\section*{Bloch--Siegert shift of a driven spin qubit}

A static field along $z$ splits the two spin states of an electron by $\hbar\omega_0$, and a linearly oscillating drive of angular frequency $\omega$ acts along $x$:
\begin{equation}
\frac{H}{\hbar}=\frac{\omega_0}{2}\,\sigma_z+\Omega\cos(\omega t)\,\sigma_x ,\qquad \omega_0,\ \omega,\ \Omega>0 .
\label{eq:lab}
\end{equation}
The drive splits into a part that rotates with the spin and a part that rotates against it. The problems below show that the second part moves the resonance up by $\Omega^2/(4\omega_0)$ to leading order in $\Omega/\omega_0$.

\textbf{Conventions.} The state $|{\uparrow}\rangle$ has $\sigma_z=+1$ and is the upper level. The ladder operators are $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, so that $\sigma_x=\sigma_++\sigma_-$ and $[\sigma_+,\sigma_-]=\sigma_z$. The detuning is $\delta=\omega_0-\omega$. Orders of magnitude refer to $\Omega\ll\omega$ and $|\delta|\lesssim\Omega$.

\subsection*{Problem 1: Separate the two rotating parts}

Write the Hamiltonian in a frame that turns about $z$ at the drive frequency, without dropping any term.

\paragraph{Solution.}
Set $|\psi\rangle=U|\chi\rangle$ with $U=e^{-i\omega t\sigma_z/2}$. The Schr\"odinger equation for $|\chi\rangle$ then contains
\begin{equation}
\frac{H_R}{\hbar}=U^\dagger\frac{H}{\hbar}U-iU^\dagger\dot U .
\end{equation}
The last term equals $-\omega\sigma_z/2$, which turns $\omega_0$ into $\delta$. The ladder operators acquire phases, $U^\dagger\sigma_\pm U=\sigma_\pm e^{\pm i\omega t}$. With $\cos(\omega t)=(e^{i\omega t}+e^{-i\omega t})/2$ the drive becomes
\begin{equation}
\Omega\cos(\omega t)\left(\sigma_+e^{i\omega t}+\sigma_-e^{-i\omega t}\right)
=\frac{\Omega}{2}(\sigma_++\sigma_-)+\frac{\Omega}{2}\left(\sigma_+e^{2i\omega t}+\sigma_-e^{-2i\omega t}\right).
\end{equation}
Hence $H_R/\hbar=A+V(t)$ with
\begin{equation}
A=\frac{\delta}{2}\sigma_z+\frac{\Omega}{2}\sigma_x,\qquad
V(t)=\frac{\Omega}{2}\left(\sigma_+e^{2i\omega t}+\sigma_-e^{-2i\omega t}\right).
\label{eq:AV}
\end{equation}
$A$ holds the co-rotating part of the drive, which stands still in this frame. $V$ is the counter-rotating part, which turns at $2\omega$.

\subsection*{Problem 2: Identify the Rabi frequency}

Drop $V$ for the moment. Find the flip probability of a spin that starts in $|{\uparrow}\rangle$, and show that $\Omega$ is the resonant Rabi angular frequency.

\paragraph{Solution.}
The Pauli matrices anticommute and square to one, so $A^2=\Gamma^2/4$ with $\Gamma=\sqrt{\delta^2+\Omega^2}$. The exponential series therefore sums to
\begin{equation}
e^{-iAt}=\cos\frac{\Gamma t}{2}-\frac{2iA}{\Gamma}\sin\frac{\Gamma t}{2}.
\end{equation}
Its matrix element between $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ comes from the $\sigma_x$ part of $A$, and its squared modulus is
\begin{equation}
P_\downarrow(t)=\frac{\Omega^2}{\delta^2+\Omega^2}\,\sin^2\frac{\Gamma t}{2}.
\label{eq:rabi}
\end{equation}
At $\delta=0$ this is $\sin^2(\Omega t/2)=(1-\cos\Omega t)/2$. The population oscillates at the angular frequency $\Omega$, and a complete flip takes the time $\pi/\Omega$.

Two features of this result serve later. The beat frequency $\Gamma$, taken as a function of $\omega_0$ at fixed $\omega$, is smallest at resonance. The prefactor falls to one half at $|\delta|=\Omega$, so the line has the full width $2\Omega$ in angular frequency.

\subsection*{Problem 3: Remove the counter-rotating part}

Restore $V$. Find a second, small change of frame that cancels $V$ to first order, and obtain the static term that it leaves behind.

\paragraph{Solution.}
Choose a Hermitian operator $G(t)$ with zero mean and $\dot G=V$:
\begin{equation}
G(t)=-\frac{i\Omega}{4\omega}\left(\sigma_+e^{2i\omega t}-\sigma_-e^{-2i\omega t}\right).
\end{equation}
Its size is of order $\Omega/\omega$. Set $|\chi\rangle=e^{-iG}|\phi\rangle$. The Hamiltonian for $|\phi\rangle$ is
\begin{equation}
\frac{H'}{\hbar}=e^{iG}(A+V)e^{-iG}-i\,e^{iG}\frac{d}{dt}e^{-iG}.
\end{equation}
The two parts expand as
\begin{align}
e^{iG}(A+V)e^{-iG}&=A+V+i[G,A]+i[G,V]+O(\Omega^3/\omega^2),\\
-i\,e^{iG}\frac{d}{dt}e^{-iG}&=-\dot G-\frac{i}{2}[G,\dot G]+O(\Omega^3/\omega^2).
\end{align}
Since $\dot G=V$, the first-order terms $V$ and $-\dot G$ cancel, and half of $i[G,V]$ survives:
\begin{equation}
\frac{H'}{\hbar}=A+i[G,A]+\frac{i}{2}[G,V]+O(\Omega^3/\omega^2).
\end{equation}

For the surviving commutator write $a=\sigma_+e^{2i\omega t}$. The phases cancel in $[a,a^\dagger]=\sigma_z$, and
\begin{equation}
[G,V]=-\frac{i\Omega^2}{8\omega}\,[a-a^\dagger,\,a+a^\dagger]
=-\frac{i\Omega^2}{8\omega}\,2[a,a^\dagger]
=-\frac{i\Omega^2}{4\omega}\,\sigma_z .
\end{equation}
This gives the static term
\begin{equation}
\frac{i}{2}[G,V]=\frac{\Omega^2}{8\omega}\,\sigma_z .
\label{eq:static}
\end{equation}

The term $i[G,A]$ is of order $\Omega^2/\omega$ as well, but $A$ is constant and $G$ contains the harmonics $e^{\pm2i\omega t}$, so this term has zero mean. A further change of frame of the same kind cancels it. Its generator is of order $\Omega^2/\omega^2$, and its commutator with $A$ is of order $\Omega^3/\omega^2$. Through order $\Omega^2/\omega$ the spin thus obeys
\begin{equation}
\frac{H_{\mathrm{eff}}}{\hbar}=\frac12\left(\delta+\frac{\Omega^2}{4\omega}\right)\sigma_z+\frac{\Omega}{2}\,\sigma_x .
\label{eq:eff}
\end{equation}

\subsection*{Problem 4: Locate the resonance}

Define resonance as the point where the slow beat frequency is smallest when $\omega_0$ is swept at fixed $\omega$. Find the resonant drive frequency for a given $\omega_0$.

\paragraph{Solution.}
The frame changes of Problem 3 are periodic in time with period $\pi/\omega$, so they leave the slow beat frequency unchanged. From \eqref{eq:eff} it is
\begin{equation}
\Gamma_{\mathrm{eff}}=\sqrt{\left(\omega_0-\omega+\frac{\Omega^2}{4\omega}\right)^2+\Omega^2}.
\end{equation}
It is smallest where the bracket vanishes:
\begin{equation}
\omega=\omega_0+\frac{\Omega^2}{4\omega}.
\label{eq:condition}
\end{equation}
For a given $\omega_0$ this is the quadratic equation $\omega^2-\omega_0\omega-\Omega^2/4=0$, whose positive root is
\begin{equation}
\omega_{\mathrm{res}}=\frac{\omega_0+\sqrt{\omega_0^2+\Omega^2}}{2}.
\end{equation}
Since \eqref{eq:eff} holds to leading order, the root is kept to the same order:
\begin{equation}
\boxed{\ \omega_{\mathrm{res}}-\omega_0=\frac{\Omega^2}{4\omega_0}\ }
\label{eq:BS}
\end{equation}

The shift is positive and grows with the square of the drive amplitude. It stems from $V$: a drive that rotates with the spin, $\frac{\Omega}{2}(\sigma_+e^{-i\omega t}+\sigma_-e^{i\omega t})$, gives $V=0$ in Problem 1 and leaves the resonance at $\omega=\omega_0$.

\subsection*{Problem 5: Check the factor on a ladder of levels}

Derive the shift a second time, without changes of frame, from solutions that repeat with the drive up to a phase. Then test the factor $1/4$ by a numerical diagonalisation.

\paragraph{Solution.}
Floquet's theorem applies because \eqref{eq:lab} is periodic in time. Insert $|\psi\rangle=e^{-iqt}\sum_n e^{in\omega t}|c_n\rangle$ and collect equal harmonics:
\begin{equation}
q\,|c_n\rangle=\left(\frac{\omega_0}{2}\sigma_z+n\omega\right)|c_n\rangle+\frac{\Omega}{2}\sigma_x\left(|c_{n-1}\rangle+|c_{n+1}\rangle\right).
\end{equation}
The drive flips the spin and changes $n$ by one. The states with spin up at even $n$ and spin down at odd $n$ therefore form a closed chain. Its rungs $k$ have the energies (divided by $\hbar$)
\begin{equation}
E_k=k\omega+(-1)^k\frac{\omega_0}{2},
\end{equation}
and neighbouring rungs are coupled by $\Omega/2$.

Near resonance the rungs $k=0$ and $k=1$ lie close together, with $E_0-E_1=\omega_0-\omega$. Their mutual coupling $\Omega/2$ yields the Rabi oscillation. The outer neighbours are far away:
\begin{equation}
E_0-E_{-1}=\omega_0+\omega,\qquad E_1-E_2=-(\omega_0+\omega).
\end{equation}
Second-order perturbation theory pushes rung 0 up and rung 1 down, each by $(\Omega/2)^2/(\omega_0+\omega)$. The separation becomes
\begin{equation}
E_0'-E_1'=\omega_0-\omega+\frac{\Omega^2}{2(\omega_0+\omega)} .
\end{equation}
Setting it to zero and using $\omega_0+\omega\simeq2\omega_0$ in the small term reproduces \eqref{eq:BS}.

For the numerical test keep the rungs $k=-4,\dots,5$ and take an assumed ratio $\Omega/\omega=$ 0.05. Let $g_-$, $g_0$ and $g_+$ be the squared gaps of the middle pair at $\omega_0/\omega=1-s$, $1$ and $1+s$, with an assumed step $s=$ 0.02. The parabola through these three points has its minimum at $\omega_0/\omega=1-y$ with
\begin{equation}
y=\frac{s\,(g_+-g_-)}{2\,(g_+-2g_0+g_-)} .
\end{equation}
The diagonalisation gives $y=$ 6.256 × 10⁻⁴, and \eqref{eq:condition} predicts $\Omega^2/(4\omega^2)=$ 6.250 × 10⁻⁴. The ratio of the two is 1.001. The positive sign of $y$ means that, at fixed drive frequency, the qubit has to be tuned below the drive.

The two curves for the offset $y$ start out together and separate as the drive grows, with the diagonalisation above the leading-order result $\Omega^2/(4\omega^2)$. Both are plotted against $\Omega/\omega$; the diagonalisation keeps the same ten rungs and the step $s=$ 0.02 throughout.

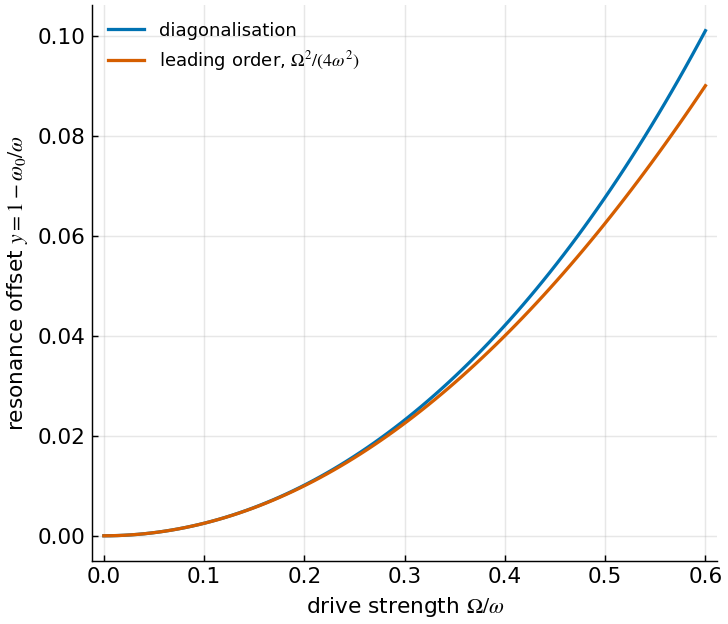

\subsection*{Problem 6: A low-field MOS electron qubit}

A model electron spin qubit in a silicon MOS dot has the undriven frequency $f_0=\omega_0/2\pi=$ 300 MHz. Assume a $g$ factor of 2, a resonant Rabi frequency $f_R=\Omega/2\pi=$ 10 MHz, and a magnetic drive linearly polarised perpendicular to the static field. Find the fields, the shift of the resonance and the phase that it adds during a half turn.

\paragraph{Solution.}
\textbf{Fields.} With $\mathbf B=B_0\hat z+B_1\cos(\omega t)\,\hat x$ the Zeeman Hamiltonian $g\mu_B\,\mathbf B\cdot\boldsymbol\sigma/2$ matches \eqref{eq:lab} if
\begin{equation}
B_0=\frac{hf_0}{g\mu_B},\qquad B_1=\frac{2hf_R}{g\mu_B}.
\end{equation}
The factor 2 in $B_1$ arises because half of the linear drive rotates with the spin. The values are $B_0=$ 10.7 mT and $B_1=$ 0.714 mT.

\textbf{Shift.} Dividing \eqref{eq:BS} by $2\pi$ gives
\begin{equation}
\Delta f=\frac{f_R^2}{4f_0}.
\end{equation}
The small parameter is $f_R/f_0=$ 0.0333, and the resonance moves up by $\Delta f=$ 83.3 kHz. The drive should therefore be set to 300.083 MHz. If the drive stays at $f_0$ instead, the static field has to be lowered by $h\Delta f/(g\mu_B)=$ 0.00298 mT.

\textbf{Comparison with the line width.} The full width from Problem 2 is $2f_R=$ 20 MHz. The shift is the fraction $\Delta f/(2f_R)=f_R/(8f_0)=$ 0.00417 of it.

\textbf{Phase.} A half turn lasts $\tau=1/(2f_R)=$ 50 ns. During this time a drive at $f_0+\Delta f$ runs ahead of a reference oscillator at $f_0$ by
\begin{equation}
\varphi=2\pi\,\Delta f\,\tau=\frac{\pi f_R}{4f_0},
\end{equation}
which is 0.0262 rad.

\textbf{Scaling.} Halving $f_R$ at fixed $f_0$ divides $\Delta f$ by four and $\varphi$ by two. Halving $f_0$ at fixed $f_R$ doubles both. These results belong to the model qubit with the assumed $g$ and $f_R$, under the premise $f_R\ll f_0$.